Dear colleague,

You asked how the current through a gold contact on lightly doped n-Si scales. The sample below is a model metal contact to n-Si, with an assumed barrier in place of gold's own.

PREMISES

The metal lies at x = 0 and its Fermi level is the zero of energy. Donors of uniform density N fill 0 < x < W, and the band edge is

E_C(x) = qφ_B − (q²N/ε)(Wx − x²/2).

Beyond W the electron quasi-Fermi level is flat at qV, with V > 0 forward. Statistics are Boltzmann, mobility μ is constant, D = μkT/q, and image-force lowering is left out. J is positive from metal to semiconductor. At first the electrons at x = 0 are in equilibrium with the metal. Define

n₀ = N_c exp(−qφ_B/kT), v = qV/kT, L_D² = εkT/(q²N),
qV_bi = qφ_B − kT ln(N_c/N), s² = q(V_bi − V)/kT > 0.

DIMENSIONS FIRST

With the band edge imposed, the drift-diffusion equation is linear in the electron density. The densities at x = 0 and x = W are n₀ and n₀ exp(v + s²), so at given s and v, J is proportional to n₀. With D and L_D, dimensions then fix the scale of the particle flux as Dn₀/L_D. Hence J = (qDn₀/L_D) G(s, v), and the transport equation must supply G.

With quasi-Fermi level E_F(x), J = μn dE_F/dx becomes

J exp(E_C/kT) = qDN_c d[exp(E_F/kT)]/dx.

J is constant in x, so integrate from 0 to W. Since W = √2 L_D s, the substitution W − x = √2 L_D t gives

∫ exp(E_C/kT) dx = exp(qφ_B/kT) √2 L_D F(s),
F(s) = exp(−s²) ∫₀ˢ exp(t²) dt (Dawson function).

Therefore

J = q n₀ v_D (eᵛ − 1), v_D = D/[√2 L_D F(s)].

BARRIER HEIGHT IN UNITS OF kT

Large s: F = (1/2s)[1 + 1/(2s²) + …], so

v_D = μE_max [1 − 1/(2s²) + …], E_max = qNW/ε.

Small s: F = s − 2s³/3 + …, so

v_D = (D/W)[1 + 2s²/3 + …].

The first is drift in the surface field, the second diffusion across a layer. The leading forms of F meet at s = 1/√2, or V_bi − V = kT/2q. At fixed L_D, v_D is smallest where F′ = 1 − 2sF = 0, at s = 0.924. There F″ = −2F < 0, so this maximum of F is the only one.

The parameter s is varied at fixed D and L_D, and v_D for the imposed parabola is plotted in units of D/L_D with its leading diffusion and drift forms. The full result leaves the diffusion line as s grows, crosses the drift line at its minimum, s = 0.924, and then approaches that line from below.

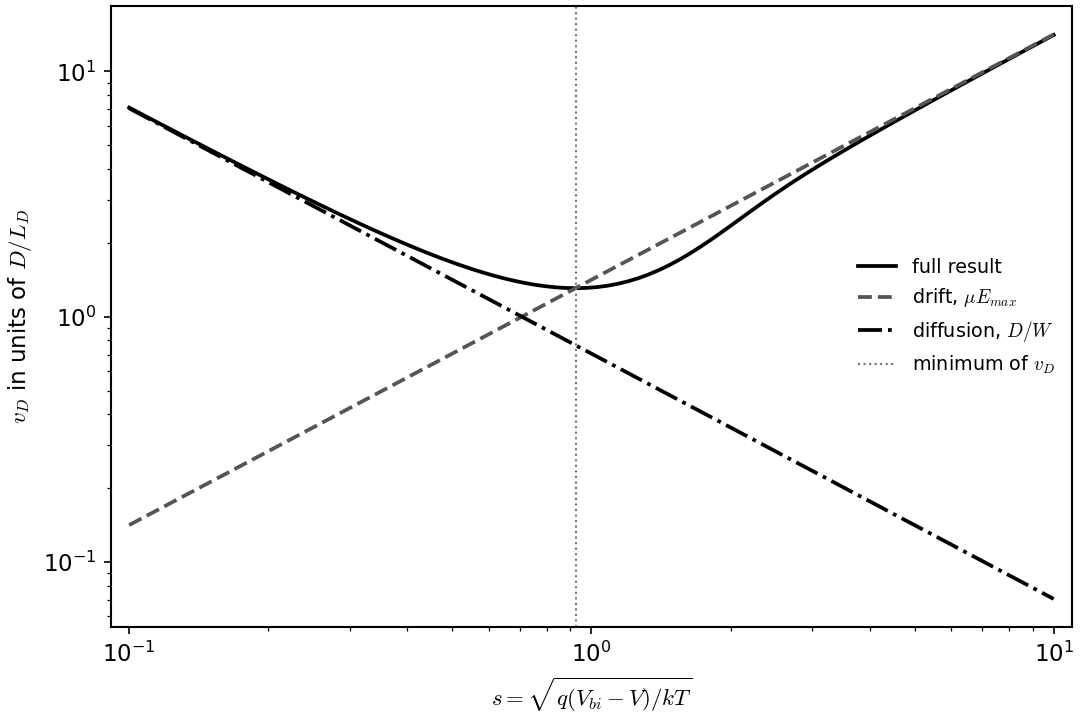

A caution about the corrections: at V = 0, keep the electrons in Poisson's equation. With ψ the band bending over kT, ψ″ = (1 − e^(−ψ))/L_D², and one integration from the bulk gives ψ′² = 2(ψ − 1 + e^(−ψ))/L_D². The parabola has ψ′² = 2ψ/L_D². The surface field thus changes by the factor √[1 − (1 − e^(−s²))/s²]. At large s this is another reduction by 1/(2s²); at small s the factor tends to s/√2. The corrections above, and the whole small-s regime, therefore belong to an imposed parabola.

BIAS AND DOPING

Small |v|, with s and F taken at V = 0:

J = q n₀ v_D v {1 + v[1/(2sF) − 1/2] + …}.

The contact resistivity is ρ_c = kT/(q² n₀ v_D). The linear law and the factor −1 of reverse bias meet at |V| = kT/q.

Forward: d ln J/dv = 1/(2sF) + 1/(eᵛ − 1). Once the last term is dropped, the ideality factor is 2sF, or 1 + 1/(2s²) at large s.

Far reverse: J = −q n₀ μ √(2qN|V|/ε) [1 + (V_bi − kT/q)/(2|V|) + …].

Doping, at fixed φ_B, T and V: d ln v_D/d ln N = 3/2 − 1/(2sF), which tends to 1/2 + 1/(2s²) at large s.

A FINITE EMISSION VELOCITY

Now let the metal exchange electrons at velocity v_R, so J = q v_R[n(0) − n₀]. The barrier carries J = q v_D[n₀eᵛ − n(0)]. Eliminating n(0),

J = q n₀ (eᵛ − 1)/(1/v_D + 1/v_R).

For v_D ≪ v_R the earlier result is multiplied by 1 − v_D/v_R; for v_D ≫ v_R, v_R replaces v_D, with factor 1 − v_R/v_D. At large s the crossover μE_max = v_R lies at

N(V_bi − V) = εv_R²/(2qμ²).

NUMBERS

Given: T = 300 K and N = 10¹³ cm⁻³. Compiled values for Si: ε/ε₀ = 11.7 (Ioffe Institute) and gap E_g = 1.12 eV (Wing 2021). Assumed: φ_B = 0.65 V, μ = 1400 cm²/(V s), N_c = 3 × 10¹⁹ cm⁻³, valence-band density N_v = 2 × 10¹⁹ cm⁻³, v_R = 5 × 10⁶ cm/s.

At V = 0:
L_D = 1.29 µm; V_bi = 0.264 V; s = 3.20
W = 5.85 µm; E_max = 904 V/cm
v_D = 1.20 × 10⁶ cm/s; v_D/v_R = 0.239
ρ_c = 374 Ω cm² with metal-side equilibrium, 463 Ω cm² with finite v_R

At V = 0.1 V, J = 0.00243 A/cm² with equilibrium and 0.00206 A/cm² with finite v_R. The emission crossover needs a reverse bias of 3.86 V.

Holes set a ceiling on φ_B. At V = 0 their surface density is p₀ = N_v exp[−(E_g − qφ_B)/kT], and the same barrier integral gives their charge relative to the donors' as (p₀/N)F(s)/s, here 0.13 percent. But p₀ reaches N at φ_B = 0.745 V. Since n₀ depends on φ_B, the numbers above belong to φ_B = 0.65 V. Recompute them for your gold barrier and, if it lies above 0.745 V, include the holes in Poisson's equation.

With best regards,
your theorist